# Capture coefficient of a thin absorbing disc: cobalt at stacking faults in silicon

A thin disc of radius $a$ that absorbs perfectly on both faces takes up dissolved atoms with the capture coefficient

$$K = 8Da ,$$

where $D$ is the diffusivity. The disc then acts as an absorbing sphere of radius $R = 2a/\pi$, and $n$ such discs per unit volume empty the crystal with the Ham time $\tau = 1/(8Dna)$. Two derivations follow, for cobalt captured at a stacking-fault disc whose whole face absorbs. The same boundary condition describes a thin plate-shaped oxide precipitate with an absorbing surface.

## Problem and conventions

Let $c$ be the concentration of dissolved cobalt in excess of the value in equilibrium with the disc. The disc occupies $z=0$, $\rho\le a$ in cylindrical coordinates. Perfect absorption means $c=0$ on both faces. Far away $c\to c_\infty$. In the steady state with constant, isotropic $D$,

$$\nabla^2 c = 0 \quad\text{off the disc.}$$

Let $J$ be the number of atoms reaching both faces per unit time. The capture coefficient is defined by $J = K c_\infty$. By the maximum principle, there is one continuous solution with these boundary values, so any function that meets all the conditions is the solution.

**Equivalent sphere.** Around an absorbing sphere of radius $R$ the solution is $c=c_\infty(1-R/r)$, which gives $J = 4\pi D R c_\infty$. A sink with coefficient $K$ therefore has the equivalent radius $R=K/(4\pi D)$.

**Ham time.** Let the discs be far apart compared with $a$, so that each one sees the mean concentration $\bar c$ as its far value. With fixed $a$ and no other sinks,

$$\frac{d\bar c}{dt} = -nK\bar c, \qquad \bar c(t)=\bar c(0)\,e^{-t/\tau}, \qquad \tau=\frac{1}{nK}.$$

What remains is to find $K$.

## Derivation 1: solve for the field in spheroidal coordinates

**Step 1: choose coordinates that fit the disc.** Use $\zeta\ge 0$, $-1\le\mu\le 1$ and the azimuth $\varphi$, with

$$\rho = a\sqrt{(1+\zeta^2)(1-\mu^2)}, \qquad z = a\zeta\mu .$$

Surfaces of constant $\zeta$ are flattened spheroids. At $\zeta=0$ the spheroid collapses onto the disc, with $\mu>0$ on the upper face and $\mu<0$ on the lower. Since $\rho^2+z^2=a^2(1+\zeta^2-\mu^2)$, the distance from the centre approaches $a\zeta$ far away.

**Step 2: write the lengths.** The coordinates are orthogonal. Small changes $d\zeta$, $d\mu$, $d\varphi$ correspond to lengths $h_\zeta d\zeta$, $h_\mu d\mu$, $h_\varphi d\varphi$, where

$$h_\zeta=a\sqrt{\frac{\zeta^2+\mu^2}{1+\zeta^2}},\quad h_\mu=a\sqrt{\frac{\zeta^2+\mu^2}{1-\mu^2}},\quad h_\varphi=a\sqrt{(1+\zeta^2)(1-\mu^2)} .$$

**Step 3: balance the flow.** Both boundary values are constant on surfaces of constant $\zeta$, so try $c=c(\zeta)$. The flow towards the disc through a patch $d\mu\,d\varphi$ is

$$dJ = D\,\frac{1}{h_\zeta}\frac{dc}{d\zeta}\,h_\mu h_\varphi\,d\mu\,d\varphi
= Da(1+\zeta^2)\frac{dc}{d\zeta}\,d\mu\,d\varphi .$$

No atoms move in the $\mu$ or $\varphi$ direction. In the steady state $dJ$ must therefore be the same at every $\zeta$:

$$(1+\zeta^2)\frac{dc}{d\zeta}=B .$$

The factor $\mu$ has dropped out, so the trial form satisfies the diffusion equation.

**Step 4: apply the boundary values.** With $c=0$ at $\zeta=0$, integration gives $c=B\arctan\zeta$. The far value requires $c_\infty=B\pi/2$. Hence

$$c=\frac{2c_\infty}{\pi}\arctan\zeta .$$

**Step 5: add the flow.** The integral of $d\mu\,d\varphi$ over a closed spheroid is $4\pi$, so

$$J=4\pi DaB=4\pi Da\,\frac{2c_\infty}{\pi}=8Dac_\infty .$$

Thus $K=8Da$, $R=2a/\pi$ and $\tau=1/(8Dna)$.

**What thickness does.** Replace the disc by an absorbing spheroid of radius $a$ and half-thickness $b<a$. Its focal radius is $f=\sqrt{a^2-b^2}$, which takes the place of $a$ in the coordinates, and its surface is $\zeta_0=b/f$. Integrating from $\zeta_0$ gives $c_\infty=B(\pi/2-\arctan\zeta_0)=B\arccos(b/a)$, and therefore

$$K(b)=\frac{4\pi D\sqrt{a^2-b^2}}{\arccos(b/a)}\;\longrightarrow\;8Da\quad\text{as } b\to0 .$$

The volume of the plate vanishes in this limit, but its capture coefficient does not.

## Derivation 2: build the field from point sinks

**Step 1: superpose sinks.** A point that removes $j$ atoms per unit time lowers the steady concentration at distance $r$ by $j/(4\pi Dr)$. Let the disc remove $s(\rho)$ atoms per unit area and time, counting both faces together. Then at a point $P$

$$c(P)=c_\infty-\frac{1}{4\pi D}\int_{\text{disc}}\frac{s\,dS}{r},$$

where $r$ is the distance from $P$ to the element $dS$. This expression satisfies the diffusion equation off the disc and has the right far value. The density $s$ must make it vanish on the disc.

**Step 2: try a density.** Take

$$s(\rho)=\frac{s_0}{\sqrt{a^2-\rho^2}} .$$

**Step 3: integrate along chords.** Put $P$ on the disc at distance $p$ from the centre. Draw every chord through $P$, at angle $\varphi$ to the radius through $P$, with $0\le\varphi<\pi$. Let $u$ be the signed distance from $P$ along the chord. The area element is $dS=|u|\,du\,d\varphi$ and the distance is $r=|u|$, so $dS/r=du\,d\varphi$. Along the chord,

$$a^2-\rho^2=a^2-p^2-2pu\cos\varphi-u^2=\ell^2-(u+p\cos\varphi)^2,\qquad \ell^2=a^2-p^2\sin^2\varphi .$$

Here $\ell$ is half the chord length. Substituting $u+p\cos\varphi=\ell\sin\theta$ gives

$$\int\frac{du}{\sqrt{\ell^2-(u+p\cos\varphi)^2}}=\int_{-\pi/2}^{\pi/2}d\theta=\pi .$$

Each chord contributes $\pi$, whatever its length or direction. The integral over $\varphi$ supplies another factor $\pi$:

$$\int_{\text{disc}}\frac{dS}{r\sqrt{a^2-\rho^2}}=\pi^2 .$$

This value does not depend on $p$, so the trial density gives a constant concentration over the whole disc. By the Evans–Vasilesco theorem, a potential that is continuous on the set carrying its sources is continuous in all space. The constructed $c$ is therefore continuous.

**Step 4: fix the strength.** Setting $c(P)=0$ gives

$$c_\infty=\frac{\pi^2s_0}{4\pi D}=\frac{\pi s_0}{4D},\qquad s_0=\frac{4Dc_\infty}{\pi} .$$

**Step 5: add the sinks.**

$$J=\int_0^a\frac{s_0\,2\pi\rho\,d\rho}{\sqrt{a^2-\rho^2}}=2\pi as_0=8Dac_\infty .$$

Again $K=8Da$, so $R=K/(4\pi D)=2a/\pi$ and $\tau=1/(nK)=1/(8Dna)$.

**Cross-check.** In the first derivation the flux density on one face is $DB/h_\zeta$ at $\zeta=0$. There $h_\zeta=a|\mu|=\sqrt{a^2-\rho^2}$. Two faces give $4Dc_\infty/(\pi\sqrt{a^2-\rho^2})$, which is the density found in the second derivation.

## A worked model

Take a model silicon crystal with these assumed parameters: cobalt diffusivity $D$ = 10⁻⁶ cm²/s, disc radius $a$ = 1000 nm and disc density $n$ = 10⁶ cm⁻³.

| Quantity | Formula | Model value |
|---|---|---|
| Capture coefficient | $8Da$ | 8.00 × 10⁻¹⁰ cm³/s |
| Equivalent sphere radius | $2a/\pi$ | 637 nm |
| Ham time | $1/(8Dna)$ | 1250 s |
| Time to reach the fraction $q$ = 0.01 of the initial excess | $\tau\ln(1/q)$ | 5760 s |

The disc spacing is of order $n^{-1/3}$, and the ratio of radius to spacing is $an^{1/3}$ = 0.0100. Diffusion across one spacing takes a time of order $n^{-2/3}/D$. Divided by $\tau$, this is $8an^{1/3}$ = 0.0800. A small $an^{1/3}$ thus serves both the separation of the discs and the steady-state premise.

For an assumed half-thickness $b$ = 10 nm, the spheroid formula gives a coefficient 0.64 percent above $8Da$. A sphere of the same volume has radius $(a^2b)^{1/3}$. The plate captures 2.97 times as fast as that sphere, so an equal-volume sphere would overestimate the Ham time by this factor.

How does the capture coefficient change as a plate of fixed radius gets thinner? The plot shows the coefficients of the absorbing spheroid and of the sphere of equal volume, both divided by $8Da$, against the half-thickness $b$ for $a$ = 1000 nm. The two nearly coincide when $b$ is close to $a$, but as $b$ decreases the spheroid levels off at the thin-disc value while the equal-volume sphere keeps falling.

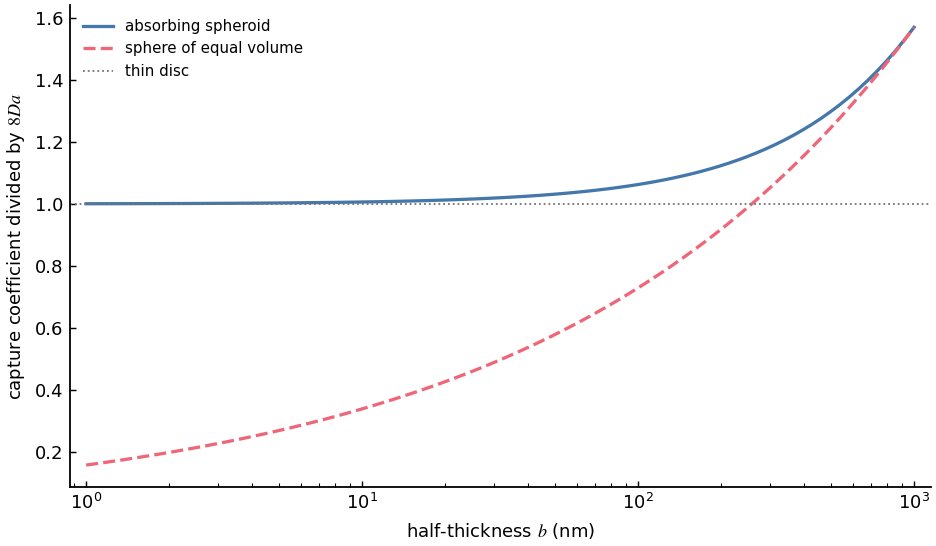

## What each route assumes

**Both routes** assume:

- constant, isotropic $D$, with no drift in electric or strain fields;
- a steady concentration field around each disc;
- a flat circular disc with $c=0$ over both faces, so that capture is limited by diffusion;
- for the Ham time, equal discs of fixed radius, spaced widely compared with $a$, and no other sinks.

**Derivation 1** assumes that the concentration depends on $\zeta$ alone. The flow balance and the boundary values confirm this. The route uses the spheroidal shape of the sink, and it covers finite thickness when the plate is a spheroid.

**Derivation 2** assumes an unbounded medium, in which the effects of point sinks add, and a trial density, which the chord integral confirms. It uses zero thickness from the start, because the absorption of both faces is placed on one surface. It needs the concentration on the disc, but no solution for the field elsewhere.